# The isotope coefficient with a retarded Coulomb repulsion

The isotope coefficient of a superconductor with transition temperature $T_c$ and one kind of ion, of mass $M$, is defined as

$$\alpha=-\frac{d\ln T_c}{d\ln M}.$$

Eight problems lead from the Eliashberg equations to $\alpha$ and to a model metal in which it nearly vanishes. Make each prediction before you read the solution.

## Premises

1. The metal is isotropic, with a constant density of states $N_0$ per spin. Its ions are harmonic oscillators with spring constant $K$ and phonon energy $\Omega=\hbar\sqrt{K/M}$. A displacement $u$ scatters electrons with matrix element $Iu$.
2. The Coulomb repulsion is a dimensionless constant $\mu>0$ that acts up to an electronic energy $E\gg\Omega$. This separation of energies is what retardation means here.
3. The quantities $N_0$, $K$, $I$, $\mu$ and $E$ do not depend on $M$.
4. At $T_c$ the linearised Eliashberg equations have a nonzero solution, and $k_BT_c\ll\Omega$.

With the Matsubara energies $\omega_n=(2n+1)\pi k_BT$, the equations for the gap $\Delta_n$ and the renormalisation factor $Z_n$ are

$$Z_n\Delta_n=\pi k_BT\sum_{|\omega_m|<E}\left(\lambda_{n-m}-\mu\right)\frac{\Delta_m}{|\omega_m|},\tag{1}$$

$$Z_n=1+\frac{\pi k_BT}{\omega_n}\sum_{m=-\infty}^{\infty}\lambda_{n-m}\,\mathrm{sgn}\,\omega_m.\tag{2}$$

The phonon kernel and the coupling constant are

$$\lambda_j=\frac{\lambda\,\Omega^2}{\Omega^2+(2\pi jk_BT)^2},\qquad \lambda=\frac{2N_0I^2\langle u^2\rangle}{\Omega},$$

where $\langle u^2\rangle=\hbar^2/(2M\Omega)$ is the zero-point mean square displacement.

## Problem 1. Where does the mass enter?

Find how $\Omega$ and $\lambda$ depend on $M$. Then find $\alpha$ for the comparison case $\mu=0$, $E\to\infty$.

*Predict: a heavier ion has a smaller zero-point motion. Does it couple more weakly?*

**Solution.** From $\Omega\propto M^{-1/2}$,

$$\frac{d\ln\Omega}{d\ln M}=-\frac12.\tag{3}$$

Inserting $\langle u^2\rangle$ into the coupling constant gives

$$\lambda=\frac{N_0I^2\hbar^2}{M\Omega^2}=\frac{N_0I^2}{K}.$$

The smaller displacement is compensated by the smaller energy denominator, so $\lambda$ is independent of the mass.

For $\mu=0$ and $E\to\infty$, equations (1) and (2) contain $T$ and $\Omega$ through the single ratio $k_BT/\Omega$. Hence $T_c\propto\Omega$ and $\alpha=1/2$ at any $\lambda$. With the repulsion present, the second ratio $E/\Omega$ enters, and it too depends on the mass.

## Problem 2. The renormalisation factor

Evaluate $Z_n$ at $n=0$ and for $n\to\infty$.

*Predict: which terms of the sum in (2) survive the sign factor?*

**Solution.** Take $n\ge0$ and put $j=n-m$. The terms with $m\ge0$ have $j\le n$ and a plus sign. Those with $m<0$ have $j\ge n+1$ and a minus sign. Since $\lambda_{-j}=\lambda_j$, all terms with $|j|>n$ cancel in pairs:

$$Z_n=1+\frac{1}{2n+1}\sum_{j=-n}^{n}\lambda_j.$$

Thus $Z_0=1+\lambda$. The sum stays bounded because $\lambda_j$ falls as $1/j^2$, so $Z_n\to1$ for large $n$.

These two values define the **two-well model**, which we adopt as a further premise. We set $Z_n=1+\lambda$ for $|\omega_n|<\Omega$ and $Z_n=1$ above. In (1) we replace $\lambda_{n-m}$ by $\lambda$ when both $|\omega_n|$ and $|\omega_m|$ lie below $\Omega$, and by zero otherwise.

## Problem 3. From many frequencies to two

Reduce (1) to a finite set of equations in the two-well model.

*Predict: how many different values can $\Delta_n$ take?*

**Solution.** Both $Z_n$ and the right side of (1) are constant below $\Omega$, and again constant between $\Omega$ and $E$. The gap therefore takes two values, $\Delta_1$ in the lower range and $\Delta_2$ in the upper one.

The lower range contains $N\simeq\Omega/(2\pi k_BT)$ positive Matsubara energies and as many negative ones. In terms of the digamma function $\psi$,

$$\pi k_BT\sum_{|\omega_m|<\Omega}\frac1{|\omega_m|}=\sum_{m=0}^{N-1}\frac{1}{m+\frac12}=\psi\!\left(N+\tfrac12\right)-\psi\!\left(\tfrac12\right).$$

By premise 4 we take the large-$N$ form $\psi(N+\frac12)\simeq\ln N$ and treat $N$ as continuous. With $\psi(\frac12)=-\gamma-2\ln2$, where $\gamma$ is Euler's constant, the sum becomes

$$L=\ln\frac{C\,\Omega}{k_BT},\qquad C=\frac{2e^{\gamma}}{\pi}.$$

The constant $C$ equals 1.134. The sum over the upper range is the difference of two such logarithms,

$$\ell=\ln\frac{E}{\Omega}.$$

Equation (1) now reads

$$(1+\lambda)\Delta_1=(\lambda-\mu)L\,\Delta_1-\mu\ell\,\Delta_2,\tag{4}$$

$$\Delta_2=-\mu L\,\Delta_1-\mu\ell\,\Delta_2.\tag{5}$$

## Problem 4. The pseudopotential and the transition temperature

Eliminate $\Delta_2$ and find $T_c$.

*Predict: what sign has $\Delta_2/\Delta_1$? Can a solution exist when $\mu>\lambda$?*

**Solution.** Equation (5) gives

$$\Delta_2=-\mu^*L\,\Delta_1,\qquad \mu^*=\frac{\mu}{1+\mu\ln(E/\Omega)},\tag{6}$$

which defines the Coulomb pseudopotential $\mu^*$. The two amplitudes have opposite signs, so the last term of (4) supports pairing. Substituting and dividing by $\Delta_1$,

$$1+\lambda=\left[\lambda-\mu(1-\mu^*\ell)\right]L.$$

Because $1-\mu^*\ell=1/(1+\mu\ell)$, the bracket equals $\lambda-\mu^*$. At the transition, therefore,

$$L=\frac{1+\lambda}{\lambda-\mu^*},\qquad k_BT_c=C\,\Omega\,\exp\!\left[-\frac{1+\lambda}{\lambda-\mu^*}\right].\tag{7}$$

A positive $L$ requires $\lambda>\mu^*$. Since $\mu^*<\mu$, this condition can be met even when the bare repulsion exceeds the attraction.

## Problem 5. The isotope coefficient

Find $d\mu^*/d\ln\Omega$, and from it $\alpha$.

*Predict: a heavier ion lowers the prefactor in (7). Does the exponential move in the same direction or against it?*

**Solution.** Write (6) as $1/\mu^*=1/\mu+\ln E-\ln\Omega$. The derivative of the right side with respect to $\ln\Omega$ is $-1$, so

$$\frac{d\mu^*}{d\ln\Omega}=\mu^{*2}.\tag{8}$$

A heavier ion widens the range between $\Omega$ and $E$ and lowers $\mu^*$. The exponential in (7) then rises, against the prefactor.

At fixed $\lambda$ we have $\partial L/\partial\mu^*=(1+\lambda)/(\lambda-\mu^*)^2$. The chain rule applied to $\ln T_c=\ln\Omega-L+\text{const}$ gives

$$\frac{d\ln T_c}{d\ln\Omega}=1-\frac{(1+\lambda)\,\mu^{*2}}{(\lambda-\mu^*)^2}.$$

With (3), the result is

$$\boxed{\alpha=\frac12\left[1-\frac{(1+\lambda)\,\mu^{*2}}{(\lambda-\mu^*)^2}\right]}\tag{9}$$

It holds under premises 1 to 4, in the two-well model, for $\lambda>\mu^*$. The subtracted term is positive, so $\alpha<1/2$.

Equations (6) and (7) turn (9) into

$$\alpha=\frac12\left[1-\frac{1}{1+\lambda}\left(\frac{\Delta_2}{\Delta_1}\right)^2\right].$$

The departure from $1/2$ thus measures the squared gap amplitude above the phonon energy, relative to that below it.

## Problem 6. The McMillan form

In place of (7), take McMillan's formula as the premise:

$$T_c=\frac{\Theta}{c}\exp\!\left[-\frac{a(1+\lambda)}{\lambda-\mu^*(1+b\lambda)}\right].$$

Its constants are given as $a$ = 1.04, $b$ = 0.62 and $c$ = 1.45. Let the phonon temperature $\Theta$ be proportional to $\Omega$, let $\lambda$ be independent of the mass, and let $\mu^*$ obey (8). Find the isotope coefficient $\alpha_{\mathrm M}$.

*Predict: which of the three constants drops out, and does $1+b\lambda$ enter the numerator once or twice?*

**Solution.** Put $B=1+b\lambda$ and $D=\lambda-\mu^*B$, and require $D>0$. Then

$$\ln T_c=\ln\Omega-\frac{a(1+\lambda)}{D}+\text{const},$$

and $c$ has gone into the constant. By (8), $dD/d\ln\Omega=-B\mu^{*2}$, which brings in one factor of $B$:

$$\frac{d\ln T_c}{d\ln\Omega}=1-\frac{a(1+\lambda)B\,\mu^{*2}}{D^2}.$$

Using (3) again,

$$\boxed{\alpha_{\mathrm M}=\frac12\left[1-\frac{a(1+\lambda)(1+b\lambda)\,\mu^{*2}}{\left[\lambda-\mu^*(1+b\lambda)\right]^2}\right]}\tag{10}$$

For $a=1$ and $b=0$ this reduces to (9).

## Problem 7. When does the isotope effect vanish?

Find the value of $\mu^*$ at which (9) vanishes, and do the same for (10). In the two-well model, find $T_c$ at that point and the kind of stationary point that $T_c(M)$ has there.

*Predict: must $T_c$ go to zero before $\alpha$ does?*

**Solution.** Since $\lambda>\mu^*$, setting (9) to zero gives $\lambda-\mu^*=\mu^*\sqrt{1+\lambda}$. Hence

$$\mu^*_0=\frac{\lambda}{1+\sqrt{1+\lambda}}=\sqrt{1+\lambda}-1.\tag{11}$$

The same step in (10), with $D>0$, gives

$$\mu^*_{0,\mathrm M}=\frac{\lambda}{B+\sqrt{a(1+\lambda)B}}.\tag{12}$$

In both formulas the subtracted term grows with $\mu^*$. Each coefficient is therefore positive below its threshold and negative above it.

At the threshold (11), $\sqrt{1+\lambda}=1+\mu^*$, and (7) becomes

$$L=\frac{1+\mu^*}{\mu^*}=1+\frac1\mu+\ln\frac{E}{\Omega}.$$

The transition temperature at $\alpha=0$ is then finite:

$$k_BT_c=\frac{C\,\Omega^2}{E}\,e^{-1-1/\mu}.\tag{13}$$

Whatever the value of $\mu$, a vanishing $\alpha$ in this model requires $k_BT_c<C\Omega^2/(eE)$, where $e$ is the base of the natural logarithm.

Differentiating (9) with $d\mu^*/d\ln M=-\mu^{*2}/2$ gives

$$\frac{d\alpha}{d\ln M}=\frac{\lambda(1+\lambda)\,\mu^{*3}}{2(\lambda-\mu^*)^3}>0.$$

So $\ln T_c$ is a concave function of $\ln M$, and $\alpha=0$ marks its maximum.

## Problem 8. A model metal with ruthenium masses

Give the ions of a model metal the rounded masses of three ruthenium isotopes: $M_1$ = 99 amu, $M_0$ = 101 amu and $M_2$ = 104 amu. The other parameters are assumed, and chosen to put $\alpha$ near zero: $\lambda$ = 0.35, $\mu$ = 0.6, $E$ = 4 eV, and $\Omega$ = 40 meV at the mass $M_0$. All results below belong to this model and are not measured properties of ruthenium.

(a) Find $\mu^*$, $T_c$ and $\alpha$ at $M_0$.

(b) Split the change of $\ln T_c$ from $M_1$ to $M_2$ into its two contributions.

(c) Find $\alpha_{\mathrm M}$ for the same $\lambda$ and $\mu^*$.

**Solution to (a).** The logarithm $\ell$ is 4.61, so (6) gives $\mu^*$ = 0.1594. This is below $\lambda$, although $\mu$ exceeds $\lambda$. Equation (7) gives $L$ = 7.084 and $T_c$ = 0.441 K. The ratios $E/\Omega$ = 100 and $\Omega/(k_BT_c)$ = 1050 are large, as premises 2 and 4 require.

*Predict: the threshold (11) is 0.1619. What are the sign and the size of $\alpha$?*

The model's $\mu^*$ lies just below the threshold, so $\alpha$ is small and positive. Equation (9) gives $\alpha$ = 0.027. Lowering $\lambda$ to $(1+\mu^*)^2-1$ = 0.344 would make it vanish, with $T_c$ = 0.366 K from (13).

**Solution to (b).** Scale $\Omega$ as $M^{-1/2}$ and recompute (6), (7) and (9) for each mass:

| $M$ (amu) | $\Omega$ (meV) | $\mu^*$ | $T_c$ (mK) | $\alpha$ |
|---|---|---|---|---|
| 99 | 40.40 | 0.1597 | 441.29 | 0.0247 |
| 101 | 40.00 | 0.1594 | 441.06 | 0.0274 |
| 104 | 39.42 | 0.1591 | 440.68 | 0.0315 |

By (7),

$$\ln\frac{T_c(M_2)}{T_c(M_1)}=-\frac12\ln\frac{M_2}{M_1}+\left[L(M_1)-L(M_2)\right].$$

The first term, from the prefactor, is -0.0246. The second, from the weakening of $\mu^*$, is +0.0233 and cancels more than nine tenths of the first. The transition temperature falls by 0.61 mK. With $\mu^*$ frozen at its value for $M_1$, it would fall by 10.7 mK.

*Predict: the McMillan threshold (12) is 0.1387. What sign has $\alpha_{\mathrm M}$?*

**Solution to (c).** The model's $\mu^*$ lies above this threshold, and (10) gives the negative value $\alpha_{\mathrm M}$ = −0.39. The value of $\mu^*$ inferred from a vanishing isotope coefficient therefore depends on the formula adopted for $T_c$: at this $\lambda$ it is 0.162 from (11) and 0.139 from (12).

The two-well coefficient (9) is compared with the McMillan coefficient (10) in the figure, as a function of $\mu^*$ at fixed $\lambda$ = 0.35. Both start from $1/2$ at $\mu^*=0$, but $\alpha_{\mathrm M}$ falls faster and crosses zero first. The vertical line at the model's $\mu^*$ = 0.1594 lies between the two thresholds, in the range where the formulas give opposite signs.

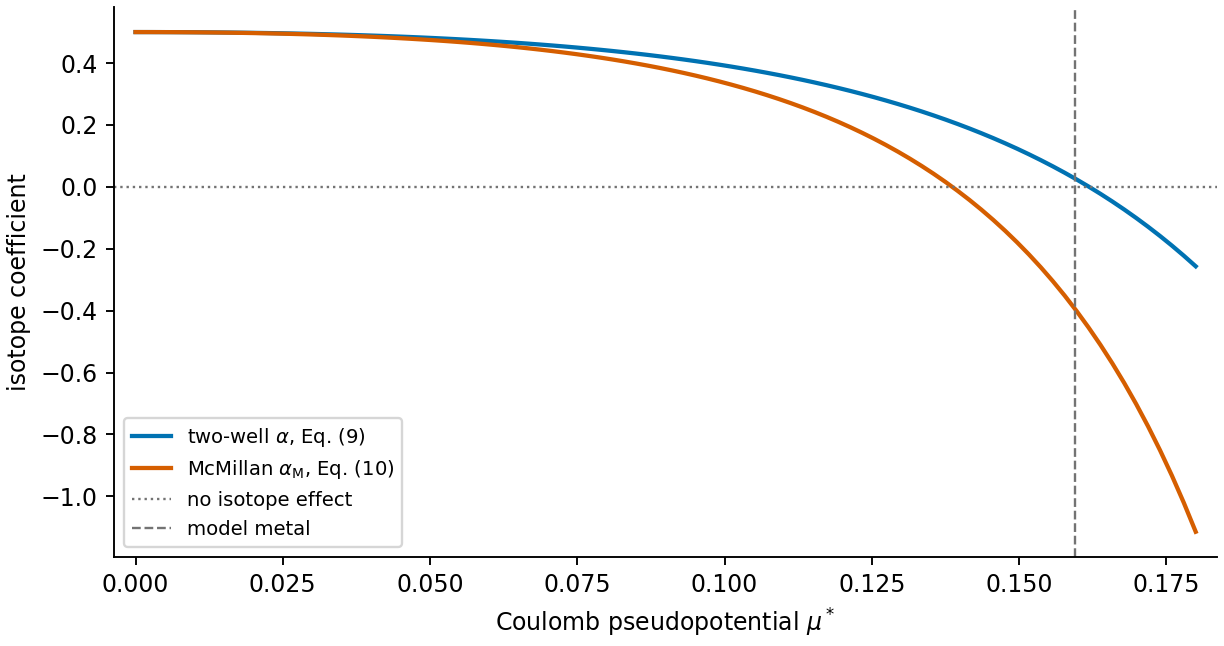

With either formula, superconductivity requires $\lambda>0$, and yet the isotope coefficient passes through zero at a finite $T_c$. A coefficient near zero is thus compatible with pairing by phonons. It arises when the lower phonon energy of a heavier ion is balanced by the weaker pseudopotential that comes with it.